# Appendix: Rolling and sliding of an elliptical abrasive

**Model and conventions.** A rigid elliptical particle with semi-axes $a>b$ lies between two rigid parallel faces that stand for pad (below) and wafer (above). The model is planar.

- The lower face is at rest. The upper face moves in the $-x$ direction at speed $V>0$ and is free to rise and fall while it stays parallel to the lower one.
- The tilt $\theta$ of the long axis from the faces is counted positive counterclockwise, which is the sense in which the moving face turns the particle. The spin is $\omega=d\theta/dt$.
- The upper face presses on the particle with normal force $N>0$ and drags it with tangential force $T$, positive along $-x$.
- Both contacts are points with the same Coulomb coefficient $\mu>0$: $|T|\le\mu N$ without slip, and $|T|=\mu N$, directed against the slip, with slip.
- Weight, inertia, adhesion and fluid forces are left out. The forces at the two contacts are then equal and opposite, and their net moment must vanish.

## Problem 1. Where the faces touch

Find the gap $h(\theta)$ between the faces and the position of the upper contact relative to the particle's centre.

**Solution.** Points of the tilted ellipse are, with parameter $\varphi$,

$$x=a\cos\varphi\cos\theta-b\sin\varphi\sin\theta,\qquad y=a\cos\varphi\sin\theta+b\sin\varphi\cos\theta .$$

The upper face touches where $y$ is greatest. Since $y$ is a sum of a cosine and a sine of $\varphi$, its maximum is

$$g(\theta)=\sqrt{a^2\sin^2\theta+b^2\cos^2\theta},$$

reached at $\cos\varphi=a\sin\theta/g$ and $\sin\varphi=b\cos\theta/g$. Putting these into $x$ gives the horizontal offset

$$q(\theta)=\frac{(a^2-b^2)\sin\theta\cos\theta}{g(\theta)} .$$

The upper contact is at $(q,g)$. The ellipse is symmetric about its centre, so the lower contact is at $(-q,-g)$, and the gap is $h=2g$. Differentiating $g$ shows that $dg/d\theta=q$.

## Problem 2. The friction that balance demands

Find the ratio $T/N$ for which the net moment vanishes, and check it by the work done in rolling.

**Solution.** The force on the particle is $(-T,-N)$ at $(q,g)$ and $(T,N)$ at $(-q,-g)$. With the counterclockwise moment $xF_y-yF_x$, each contact contributes $gT-qN$, so

$$M=2(gT-qN).$$

Balance requires $T/N=\rho(\theta)$ with

$$\rho(\theta)=\frac{q}{g}=\frac{(a^2-b^2)\sin\theta\cos\theta}{a^2\sin^2\theta+b^2\cos^2\theta}.$$

Geometrically, the two contact forces must lie along the line that joins the contacts, and $\rho$ is the tangent of that line's angle from the face normal.

For the check, let the particle roll without slip. Its two contact points are a height $h$ apart, so a turn $d\theta$ displaces the upper face by $ds=h\,d\theta$ relative to the lower one. No energy is dissipated, hence $T\,ds=N\,dh$ and

$$\frac{T}{N}=\frac{1}{h}\frac{dh}{d\theta}=\frac{q}{g},$$

as before. At constant $N$ the work over a half turn is zero, because $h$ returns to its starting value.

## Problem 3. The hardest tilt

Find the largest value of $\rho$ and the tilt at which it occurs.

**Solution.** Set $r=a/b$ and $z=r\tan\theta$. Dividing numerator and denominator of $\rho$ by $b^2\cos^2\theta$ gives

$$\rho=\left(r-\frac1r\right)\frac{z}{1+z^2}.$$

The identity

$$\frac12-\frac{z}{1+z^2}=\frac{(1-z)^2}{2(1+z^2)}\ge0$$

shows that the fraction is at most $1/2$, with equality at $z=1$. Therefore

$$\rho_{\max}=K=\frac12\left(\frac ab-\frac ba\right)\quad\text{at}\quad\tan\theta^*=\frac ba .$$

Since $\rho$ is odd in $\theta$ and has period $\pi$, its least value is $-K$. At $\theta=\pi/2$, where the particle stands upright, $\rho=0$. The greatest friction is thus needed during the climb, before the particle is upright.

## Problem 4. The criterion

Show that the particle can slide at a fixed tilt if and only if $\mu\le K$, and that it keeps rolling if $\mu>K$. Find the tilt at which a particle that starts flat locks when $\mu<K$.

**Solution.** Let $u_1$ be the speed, along $-x$, of the particle's lower contact point relative to the lower face, and $u_2$ that of the upper face relative to the particle's upper contact point. The particle's upper contact point moves along $-x$ faster than its lower one by $\omega h$, so

$$u_1+u_2=V-\omega h .$$

A positive slip speed at either contact means $T=\mu N$, and a negative one means $T=-\mu N$. Both contacts carry the same $T$, so $u_1$ and $u_2$ cannot have opposite signs.

*Sliding at fixed tilt.* Here $\omega=0$ and $u_1+u_2=V>0$. At least one contact slips with positive speed, so $T=\mu N$; the other slips likewise or sticks at its friction limit. Balance then requires $\rho(\theta)=\mu$, or

$$z^2-\frac{2K}{\mu}z+1=0,\qquad z_\mp=\frac{K\mp\sqrt{K^2-\mu^2}}{\mu}.$$

Real solutions exist if and only if

$$\boxed{\;\mu\le\frac12\left(\frac ab-\frac ba\right)\;}$$

*Rolling.* If $\mu>K$, balance gives $|T|=|\rho|N\le KN<\mu N$ at every tilt. Neither contact slips, so $u_1=u_2=0$ and $\omega=V/h$. Because $h\le2a$, the spin is at least $V/(2a)$, and the rotation never stalls.

*Locking from the flat position.* If $\mu<K$, the two solutions are the tilts $\theta_1<\theta_2$ with

$$\tan\theta_1=\frac{z_-}{r},\qquad \tan\theta_2=\frac{z_+}{r}.$$

From $\theta=0$ up to $\theta_1$ the required ratio is below $\mu$, and the particle rolls. Between $\theta_1$ and $\theta_2$ balance would need more friction than the contacts can supply. The particle therefore stops turning at $\theta_1$ and slides.

This state is stable. If the tilt is disturbed while sliding continues, the moment is $M=2gN(\mu-\rho)$. It is positive just below $\theta_1$ and negative just above, so it turns the particle back. At $\theta_2$ the signs are reversed and the sliding state is unstable.

In the borderline case $\mu=K$ the two tilts merge at $\theta^*$, where both sliding and continued rolling satisfy the balance.

*The same criterion as a condition on shape.* For given $\mu$, the condition $r-1/r\ge2\mu$ with $r>1$ becomes

$$\frac ab\ge r_{\min}=\mu+\sqrt{1+\mu^2}.$$

A circle has $K=0$ and rolls for every $\mu>0$.

## Problem 5. Paired silica particles

Two touching equal spheres of radius $R_s$ have overall length $4R_s$ and width $2R_s$. Represent a silica pair by the ellipse with $a=2R_s$ and $b=R_s$, so that $a/b=2$. Take an assumed radius $R_s=$ 30 nm and two assumed friction coefficients, 0.3 and 0.9. Decide in each case whether the model pair, starting flat, locks or keeps rolling. Find how far the upper face travels before locking, or per half turn of rolling.

**Solution.** The threshold is

$$K=\frac12\left(2-\frac12\right)=\frac34,$$

and the greatest friction is needed at $\theta^*=$ 26.6°.

The face travel follows from $ds=h\,d\theta$:

$$s(\theta)=2b\int_0^{\theta}\sqrt{r^2\sin^2\theta'+\cos^2\theta'}\;d\theta' .$$

| Quantity | Lower friction | Higher friction |
|---|---|---|
| Assumed $\mu$ | 0.3 | 0.9 |
| Threshold $K$ | 0.750 | 0.750 |
| Least $a/b$ for sliding | 1.34 | 2.25 |
| Motion from the flat position | locks and slides | keeps rolling |

*Lower friction.* Since $\mu<K$, the pair locks. The formula for $z_-$ gives $\theta_1=$ 5.96°. The upper face has then travelled 6.27 nm relative to the lower one and risen by 0.962 nm. From there on the pair slides at constant tilt with $T=\mu N$, and each further length $\Delta s$ of face travel dissipates the energy $\mu N\Delta s$. The second, unstable sliding tilt is $\theta_2=$ 67.3°.

*Higher friction.* Since $\mu>K$, the contacts can supply the required friction at every tilt, and the pair keeps rolling. One half turn corresponds to a face travel $s(\pi)=$ 291 nm. By Problem 2, the friction work over that half turn is zero at constant load.

The friction ratio $\rho(\theta)$ that balance requires is compared here with the two assumed coefficients, $\mu=$ 0.3 and 0.9, for $a/b=2$ and tilts from flat to upright. The curve crosses the lower coefficient at $\theta_1=$ 5.96° and again at $\theta_2=$ 67.3°, and lies above it in between. It stays below the higher coefficient throughout.

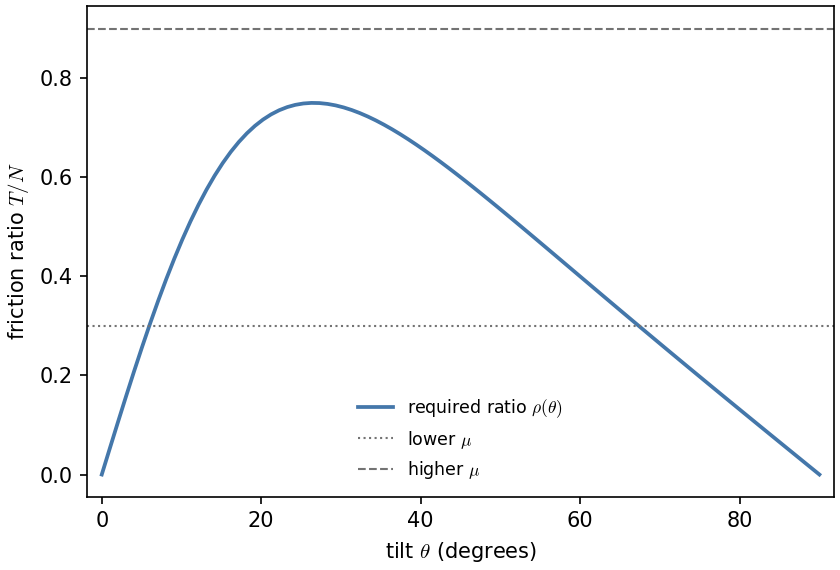

For $a/b=2$ the model pair can therefore lock and slide if $\mu\le3/4$, and it keeps rolling if $\mu>3/4$. The threshold depends on the axis ratio alone: neither the radius nor the load enters it.